\section*{Definitions and the result to be derived}

I take a nonrelativistic electron of mass $m_e$ bound to a fixed point charge $\zeta e$, with $\zeta>0$, and I omit spin-dependent forces. With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_e e^2)$ and the momentum transfer $\hbar q$, I define
\begin{equation}
a=\frac{a_0}{\zeta},\qquad t=\frac{r}{a},\qquad x=qa .
\end{equation}
The level with principal quantum number $n$ has the energy $E_n=-\hbar^2/(2m_e a^2n^2)$. I write its $l=0$ state as $\psi_{ns}=u_n(t)/(t\sqrt{4\pi a^3})$ with $u_n$ real, so that the Schr\"odinger equation becomes
\begin{equation}\label{eq:radial}
u_n''=W u_n,\qquad W(t)=\frac{1}{n^2}-\frac{2}{t},\qquad u_n(0)=0,\qquad \int_0^\infty u_n^2\,dt=1 .
\end{equation}
The elastic form factor is the Fourier transform of the probability density. The average of $e^{-i\mathbf q\cdot\mathbf r}$ over directions is $\sin(qr)/(qr)$, hence
\begin{equation}\label{eq:def}
F_{ns}(q)=\int|\psi_{ns}|^2e^{-i\mathbf q\cdot\mathbf r}\,d^3r=\int_0^\infty u_n^2\,\frac{\sin xt}{xt}\,dt .
\end{equation}

For an atom I take a nucleus of charge $Ze$ and an electron number density $\rho(r)$ that is a sum of such orbital densities. Its transform $F(q)$ is the sum of the orbital form factors, and $F(0)$ is the number of electrons. An incident electron has the potential energy
\begin{equation}\label{eq:V}
V(r)=-\frac{e^2}{4\pi\varepsilon_0}\left[\frac{Z}{r}-\int\frac{\rho(r')}{|\mathbf r-\mathbf r'|}\,d^3r'\right].
\end{equation}
For incident wavenumber $\kappa$ I use the asymptotic form $e^{i\kappa z}+f\,e^{i\kappa r}/r$, with $q=2\kappa\sin(\theta/2)$ at scattering angle $\theta$. The first Born amplitude is then
\begin{equation}\label{eq:born}
f(q)=-\frac{m_e}{2\pi\hbar^2}\int V(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .
\end{equation}

By each of two routes I will show that
\begin{equation}\label{eq:result}
F_{1s}=\frac{1}{[1+(x/2)^2]^2},\qquad
F_{2s}=\frac{(1-x^2)(1-2x^2)}{(1+x^2)^4},
\end{equation}
that each equals $1-q^2\langle r^2\rangle/6+O(q^4)$ at small $q$, and that
\begin{equation}\label{eq:amp}
f(q)=\frac{2\,[Z-F(q)]}{a_0\,q^2}.
\end{equation}

\section*{Route 1: transforming the explicit densities}

The normalised solutions of \eqref{eq:radial} for $n=1$ and $n=2$ are
\begin{equation}\label{eq:u}
u_1=2t\,e^{-t},\qquad u_2=\frac{t(2-t)}{\sqrt8}\,e^{-t/2}.
\end{equation}
Each density is a polynomial times an exponential, so I need one family of integrals. For $\lambda>0$, real $x$ and integer $m\ge0$,
\begin{equation}
J_m(\lambda)=\int_0^\infty t^m e^{-\lambda t}\sin xt\,dt
=\mathrm{Im}\,\frac{m!}{(\lambda-ix)^{m+1}}
=\frac{m!\,\mathrm{Im}\,(\lambda+ix)^{m+1}}{(\lambda^2+x^2)^{m+1}} .
\end{equation}
Expanding the numerator by the binomial theorem gives
\begin{equation}
J_1=\frac{2\lambda x}{(\lambda^2+x^2)^2},\qquad
J_2=\frac{2x(3\lambda^2-x^2)}{(\lambda^2+x^2)^3},\qquad
J_3=\frac{24\lambda x(\lambda^2-x^2)}{(\lambda^2+x^2)^4}.
\end{equation}
For the 1s state $u_1^2/t=4t\,e^{-2t}$, and \eqref{eq:def} becomes
\begin{equation}
F_{1s}=\frac{4}{x}\,J_1(2)=\frac{16}{(4+x^2)^2}.
\end{equation}
For the 2s state $u_2^2/t=(4t-4t^2+t^3)e^{-t}/8$, so that
\begin{align}
F_{2s}&=\frac{4J_1(1)-4J_2(1)+J_3(1)}{8x}\nonumber\\
&=\frac{(1+x^2)^2-(3-x^2)(1+x^2)+3(1-x^2)}{(1+x^2)^4}
=\frac{1-3x^2+2x^4}{(1+x^2)^4}.
\end{align}
The last numerator factors as $(1-x^2)(1-2x^2)$, which establishes \eqref{eq:result}.

At small $x$ these functions are $1-x^2/2+O(x^4)$ and $1-7x^2+O(x^4)$. From \eqref{eq:u} I compute the mean square radii separately:
\begin{equation}\label{eq:r2}
\langle r^2\rangle_{1s}=\frac{4\cdot4!}{2^5}\,a^2=3a^2,\qquad
\langle r^2\rangle_{2s}=\frac{4\cdot4!-4\cdot5!+6!}{8}\,a^2=42a^2 .
\end{equation}
Since $3/6=1/2$ and $42/6=7$, both expansions have the form $1-q^2\langle r^2\rangle/6$.

For the amplitude I replace the Coulomb kernel $1/r$ by $e^{-\mu r}/r$, whose transform is
\begin{equation}
\frac{4\pi}{q}\int_0^\infty e^{-\mu r}\sin qr\,dr=\frac{4\pi}{q^2+\mu^2},
\end{equation}
and let $\mu\to0^+$ at fixed $q>0$. The electronic term of \eqref{eq:V} is a convolution of $\rho$ with this kernel, so its transform is $4\pi F(q)/q^2$. The transform of $V$ is therefore $-e^2[Z-F(q)]/(\varepsilon_0q^2)$. Inserting it in \eqref{eq:born} and using $m_ee^2/(2\pi\varepsilon_0\hbar^2)=2/a_0$, I obtain \eqref{eq:amp}.

\section*{Route 2: summing moments fixed by the differential equation}

Here I work from \eqref{eq:radial} without solving it. For $P=u_n^2$ I have $P'=2u_nu_n'$ and $P''=2u_n'^2+2WP$. One more derivative eliminates $u_n'^2$:
\begin{equation}\label{eq:third}
P'''=4WP'+2W'P=\left(\frac{4}{n^2}-\frac{8}{t}\right)P'+\frac{4}{t^2}\,P .
\end{equation}
I define the moments $M_k=\int_0^\infty t^kP\,dt$, multiply \eqref{eq:third} by $t^{k+1}$ with integer $k\ge1$, and integrate by parts. The boundary terms vanish because $P=O(t^2)$ at the origin, where $P''$ is bounded, and because a bound state and its derivatives decay exponentially at infinity. The left side gives $-k(k^2-1)M_{k-2}$, and the right side gives $-4(k+1)M_k/n^2+(8k+4)M_{k-1}$. Equating them yields Kramers' relation for $l=0$,
\begin{equation}\label{eq:kramers}
\frac{4(k+1)}{n^2}\,M_k=4(2k+1)M_{k-1}+k(k^2-1)M_{k-2}.
\end{equation}
At $k=1$ the finite moment $M_{-1}$ has a zero coefficient, so $M_0=1$ determines all higher moments.

To remove the factorial growth I put $M_k=(k+1)!\,(n/2)^k\,b_k$, which gives
\begin{equation}\label{eq:b}
(k+1)^2b_k=2n(2k+1)\,b_{k-1}+(k^2-1)\,b_{k-2},\qquad b_0=1 .
\end{equation}
The first two steps give $b_1=3n/2$ and $b_2=(5n^2+1)/3$, and hence
\begin{equation}\label{eq:M2}
\langle r^2\rangle=a^2M_2=\tfrac12\,n^2(5n^2+1)\,a^2 .
\end{equation}
This is $3a^2$ for $n=1$ and $42a^2$ for $n=2$, in agreement with \eqref{eq:r2}.

I look for a solution of \eqref{eq:b} that is a polynomial in $k$ of degree $d$. The terms in $k^{d+2}$ cancel, and those in $k^{d+1}$ require $2+2d=4n$, so $d=2n-1$. For $n=1$ I pass a straight line through $b_0=1$ and $b_1=3/2$. For $n=2$ the recurrence gives $1$, $3$, $7$, $55/4$ as the first four values, and I pass a cubic through them. The candidates are
\begin{equation}\label{eq:poly}
b_k=\frac{k+2}{2}\quad(n=1),\qquad
b_k=\frac{(k+2)(k^2+3k+4)}{8}\quad(n=2).
\end{equation}
Substituted in \eqref{eq:b} and divided by $(k+1)/2$ and $(k+1)/8$ respectively, they give
\begin{align}
(k+1)(k+2)&=2(2k+1)+k(k-1),\\
(k+1)(k+2)(k^2+3k+4)&=4(2k+1)(k^2+k+2)+k(k-1)(k^2-k+2).
\end{align}
Both sides of the first line equal $k^2+3k+2$, and both sides of the second equal $k^4+6k^3+15k^2+18k+8$. By induction \eqref{eq:poly} holds for every $k\ge0$.

Next I expand the sine in \eqref{eq:def}:
\begin{equation}\label{eq:series}
F_{ns}=\sum_{j=0}^\infty\frac{(-1)^jx^{2j}M_{2j}}{(2j+1)!}
=\sum_{j=0}^\infty b_{2j}\,(-y)^j,\qquad y=\left(\frac{nx}{2}\right)^2 .
\end{equation}
The $b_{2j}$ grow polynomially, so the series converges absolutely for $|x|<2/n$, and Fubini's theorem justifies the termwise integration there. Its first two terms are $1-q^2\langle r^2\rangle/6$. I sum it with the binomial series
\begin{equation}
\sum_{j=0}^\infty\binom{j+m}{m}(-y)^j=\frac{1}{(1+y)^{m+1}},\qquad |y|<1 .
\end{equation}
For $n=1$ I have $b_{2j}=j+1$ and $y=x^2/4$, so $F_{1s}=(1+x^2/4)^{-2}$. For $n=2$ I have $y=x^2$ and
\begin{equation}
b_{2j}=\frac{(j+1)(2j^2+3j+2)}{2}=6\binom{j+3}{3}-7\binom{j+2}{2}+2\binom{j+1}{1},
\end{equation}
so that
\begin{equation}
F_{2s}=\frac{6}{(1+y)^4}-\frac{7}{(1+y)^3}+\frac{2}{(1+y)^2}=\frac{(1-y)(1-2y)}{(1+y)^4}.
\end{equation}

I still have to pass from $|x|<2/n$ to all real $x$. For $0<\eta<2/n$, the series with all signs positive shows that $\int_0^\infty P\,\sinh(\eta t)/(\eta t)\,dt$ is finite. From $\sin(xt)/(xt)=\int_0^1\cos(xtv)\,dv$ and $|\cos w|\le\cosh(\mathrm{Im}\,w)$ I get
\begin{equation}
\left|\frac{\sin xt}{xt}\right|\le\frac{\sinh\eta t}{\eta t}\qquad\text{for }|\mathrm{Im}\,x|\le\eta .
\end{equation}
The integral \eqref{eq:def} is therefore analytic in the strip $|\mathrm{Im}\,x|<2/n$. The rational functions are analytic in the same strip, since their poles lie at $x=\pm2i/n$. By the identity theorem, \eqref{eq:result} holds on the whole real axis.

For the amplitude I again use a differential equation, now for a neutral atom. Writing $V=-e^2\chi(r)/(4\pi\varepsilon_0r)$ turns Poisson's equation into $\chi''=4\pi r\rho$, with $\chi(0)=Z$ and with $\chi$ and $\chi'$ vanishing at infinity. The angular integration in \eqref{eq:born}, followed by two integrations by parts, gives
\begin{equation}
f=\frac{2}{a_0q}\int_0^\infty\chi\sin qr\,dr
=\frac{2}{a_0q}\left[\frac{Z}{q}-\frac{1}{q^2}\int_0^\infty4\pi r\rho\,\sin qr\,dr\right].
\end{equation}
The last integral is $qF(q)$, and \eqref{eq:amp} follows.

\section*{A screened-charge model of lithium}

I model the configuration $1s^22s$ with $Z=3$ by hydrogen-like orbitals with assumed screened charges $\zeta_c=2.7$ for the core and $\zeta_v=1.3$ for the valence electron. The numbers below belong to this model. The orbital lengths are $a_c=a_0/\zeta_c=0.196$~\AA{} and $a_v=a_0/\zeta_v=0.407$~\AA, and
\begin{equation}\label{eq:Li}
F(q)=2F_{1s}\big|_{x=qa_c}+F_{2s}\big|_{x=qa_v}.
\end{equation}
The screened charges set the orbital sizes, while $Z$ in \eqref{eq:amp} remains the nuclear charge.

By \eqref{eq:result} the valence form factor vanishes at $q=1/(\sqrt2\,a_v)=1.74$~\AA$^{-1}$ and at $q=1/a_v=2.46$~\AA$^{-1}$, and it is negative between these zeros. Both positions are proportional to $\zeta_v$, so their ratio $\sqrt2$ is independent of the screening. Equations \eqref{eq:result}, \eqref{eq:Li} and \eqref{eq:amp} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$q$ (\AA$^{-1}$) & $2F_{1s}$ & $F_{2s}$ & $F$ & $f$ (\AA)\\
\hline
0.5 & $1.990$ & $0.747$ & $2.738$ & $3.96$\\
1 & $1.962$ & $0.302$ & $2.264$ & $2.78$\\
2 & $1.855$ & $-0.014$ & $1.840$ & $1.10$\\
4 & $1.503$ & $0.040$ & $1.543$ & $0.344$\\
\hline
\end{tabular}
\end{center}

The model atom is neutral, so the constant term of $F$ cancels $Z$ and the forward limit is finite:
\begin{equation}
f(0)=\frac{2\langle r^2\rangle_{1s}+\langle r^2\rangle_{2s}}{3a_0}
=a_0\left(\frac{2}{\zeta_c^2}+\frac{14}{\zeta_v^2}\right)=4.53\ \text{\AA}.
\end{equation}
The valence orbital, with a root mean square radius of 2.64~\AA, supplies 96.8 percent of this value.

As functions of $q$, with $\zeta_c=2.7$ and $\zeta_v=1.3$ held fixed, I plot the form factor \eqref{eq:Li} and its core and valence terms. The extended valence orbital causes most of the initial fall from $F(0)=3$, while the term of the compact core decreases slowly. The valence term is slightly negative between its two marked zeros and stays small beyond them, so from $q=1.74$~\AA$^{-1}$ onward the total lies close to $2F_{1s}$.

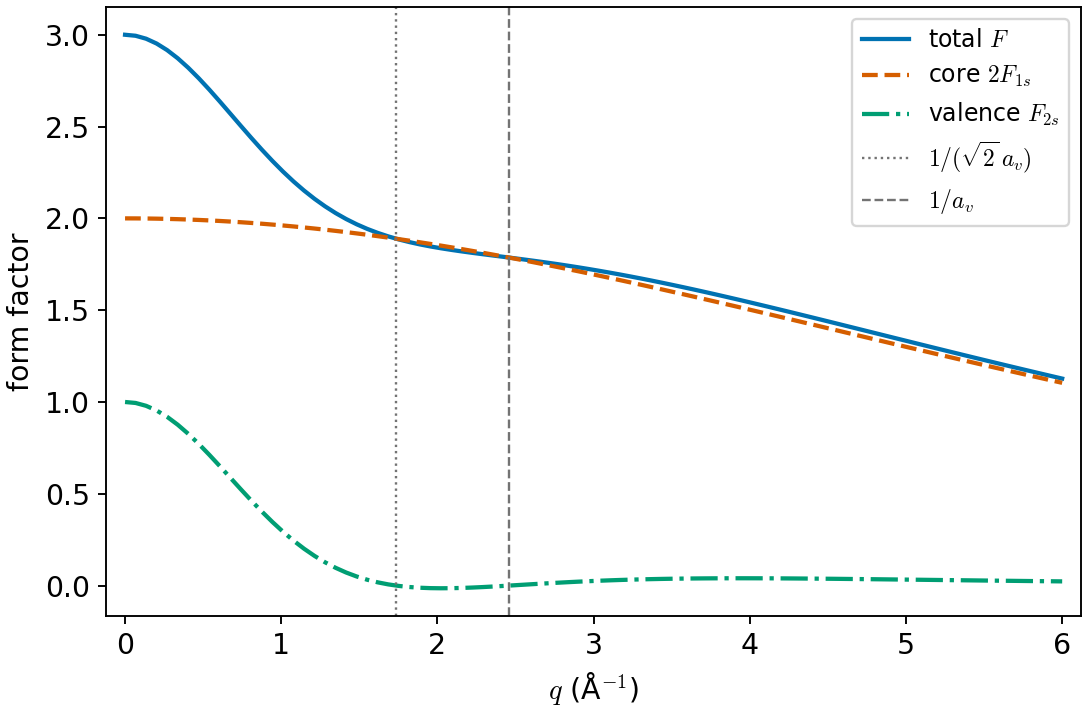

\section*{What each route assumes}

\paragraph{Both routes.} I assumed a nonrelativistic $l=0$ bound state in the Coulomb field of a fixed point charge, with screening represented by a constant $\zeta$ for each orbital. For the amplitude I added the premises of a static spherical charge distribution, no exchange between the incident and bound electrons, and scattering to first order in $V$.

\paragraph{Route 1.} I assumed the explicit eigenfunctions \eqref{eq:u}. The integrals $J_m$ converge for every real $q$, so no continuation in $q$ enters. I defined the Coulomb transform by the limit $\mu\to0^+$. With that definition, \eqref{eq:amp} holds at $q>0$ for any number of bound electrons, ions included.

\paragraph{Route 2.} I assumed the eigenvalue $E_n$, the normalisation, regularity at the origin and exponential decay at infinity, and I used no explicit eigenfunction. The Coulomb form of $W$ closes the moments into the three-term relation \eqref{eq:kramers}. The series covers $qa<2/n$, and the analyticity proved from the moments covers the remaining real $q$. For the amplitude I assumed neutrality, which removes the boundary term at infinity.

\paragraph{The lithium numbers.} These rest on the two assumed charges and on the additive density behind \eqref{eq:Li}. Integrating the product of the two normalised orbitals gives
\begin{equation}
\langle1s|2s\rangle=\frac{2\sqrt2\,(\zeta_c\zeta_v)^{3/2}(\zeta_c-\zeta_v)}{(\zeta_c+\zeta_v/2)^4}=0.207.
\end{equation}
The rule that a Slater determinant has the sum of its orbital densities as its density requires orthonormal orbitals. Since this overlap is nonzero, the additive density is a separate premise of my model.